Charge flipping: which density does a fixed point deliver?

Student: This attempt is wrong, but I cannot find the faulty line. Densities x(r) are real and live on a periodic grid, with r in fractional coordinates and coefficients X(h) = Σ x(r) exp(2πi h·r). P_D zeroes every value below a threshold δ > 0, so it maps onto the set D of densities whose values are zero or at least δ. P_M gives each X(h) with h ≠ 0 its measured modulus, keeps its phase (taken as zero if X(h) = 0) and leaves X(0) unchanged. It maps onto the set M of densities with the measured moduli.

Lecturer: Both are projections, in the sense that a second application changes nothing. With I the identity, 2P_D − I reverses the sign of the values below δ, so a flipping cycle is P_M(2P_D − I). Averaging x with (2P_M − I)(2P_D − I)x gives the scheme

x → x + P_M(2P_D − I)x − P_D x.

Student: My wrong argument runs:

(1) At a fixed point, P_M(2P_D − I)x = P_D x.
(2) Nothing changes any more, so the threshold has nothing left to remove: P_D x = x.
(3) Then (1) reads P_M x = x, and x is the structure.

I applied it to an assumed model of decagonal Al-Co-Ni. The five-dimensional cell has coordinates (y₁, y₂, y₃, y₄, z), with z along the periodic axis, on a 5×5×5×5×4 grid. Write [p, z] for the point (p/5, p/5, p/5, p/5, z). Each occupation domain is shrunk to one grid point. The density ρ that supplies the moduli has assumed heights, in arbitrary units, a = 28 (Co/Ni) at ±[1, 1/4] and b = 13 (Al) at ±[2, 1/4], and is zero elsewhere. It is invariant under the tenfold screw

(y₁, y₂, y₃, y₄, z) → (−y₂, −y₃, −y₄, y₁ + y₂ + y₃ + y₄, z + 1/2).

With an assumed δ = 5, my fixed point is x = ρ + u, where u equals w at [0, ±1/4], −w at [0, 0] and [0, 1/2], and zero elsewhere, with an assumed w = 4. So my wrong answer has four extra sites.

Lecturer: Two of them carry negative density, so x is outside D. Now check the moduli. Put s = h₁ + h₂ + h₃ + h₄ mod 5 and l = h₅ mod 4; each pair (s, l) labels 125 coefficients. Those of ρ and u are

F = 2a cos[2π(s/5 + l/4)] + 2b cos[2π(2s/5 + l/4)],
U = w[2 cos(πl/2) − 1 − (−1)^l].

Thus U = −4w for l = 2 and vanishes otherwise. For l = 2, with X = F + U:

s = 0: F = -82.0, X = -98.0, F − U = -66.0
s = ±1: F = 3.7, X = -12.3, F − U = 19.7
s = ±2: F = 37.3, X = 21.3, F − U = 53.3

So x is outside M as well.

Student: Then it cannot have converged.

Lecturer: It has. Since w < δ ≤ b, we have P_D x = ρ, and the flipped density is ρ − u. Its coefficients F − U have the sign of F in each row and equal F for l ≠ 2. Hence P_M returns ρ, and the step is ρ − ρ = 0. That is the symptom: the step vanishes while the iterate violates both constraints.

Student: But how can something still be removed if nothing moves?

Lecturer: Line (2) is the faulty one. The step is a difference of two densities. Its vanishing makes them equal to each other, and says nothing about their being equal to x. Keep (1) and continue:

(2′) Define ρ = P_D x. As an output of P_D, it lies in D.
(3′) By (1), ρ is also an output of P_M, so it lies in M.

That is the fixed-point theorem: if x is a fixed point of the averaged scheme, P_D x satisfies both constraints.

Student: Couldn't another remainder u = x − ρ leave the moduli intact?

Lecturer: No. At every grid point u or ρ vanishes, so Σ uρ = 0, and Parseval's theorem gives

Σ|X|² = Σ|F|² + Σ|U|².

Because P_M leaves the h = 0 coefficient unchanged, (1) forces U(0) = 0. Any nonzero u therefore adds intensity to the measured reflections.

Student: At least the phases of x are right, so I could finish with P_M x.

Lecturer: Where F ≠ 0, line (1) requires F − U to be a non-negative multiple of F. So U = λF with real λ ≤ 1, and X = (1 + λ)F. The sign is reversed when λ < −1, and the row s = ±1 has λ = −4.29.

Student: How large is my error, then?

Lecturer: With ‖ρ‖² = Σρ²,

‖x − ρ‖/‖ρ‖ = w√[2/(a² + b²)] = 18.3 %.

The residual R = Σ||X| − |F||/Σ|F|, summed over h ≠ 0, is 10.3 %. Of the 2499 reflections, 250 have reversed signs, so P_M x still misses ρ by 5.4 % in the same norm. For P_D x all these errors are zero. The numbers belong to this model and this fixed point, since every w between 0 and δ gives a fixed point with the same P_D x.

The error of P_M x jumps from zero to 5.4 % at w = 0.93, where the row s = ±1 changes sign. The plot follows the fixed points from w = 0 up to δ = 5, with a = 28 and b = 13 held fixed. The error of x grows in proportion to w and the residual R rises too, while only the error of P_D x stays zero throughout.

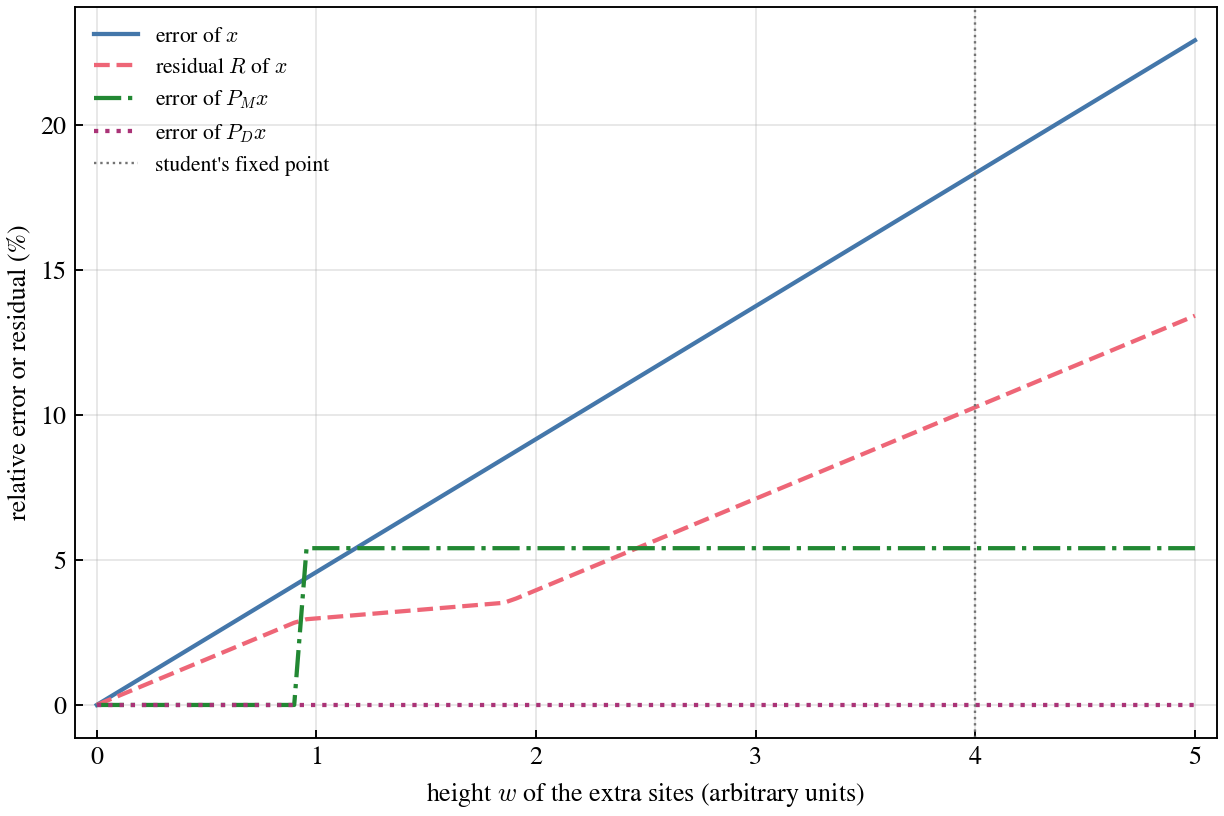

Student: Is P_D x then the unique solution?

Lecturer: No. A shift by a grid vector t multiplies F by exp(2πi h·t), and the inversion r → −r conjugates F. Both preserve the moduli and merely permute the density values, so both carry a solution into a solution. The constraints leave origin and hand free.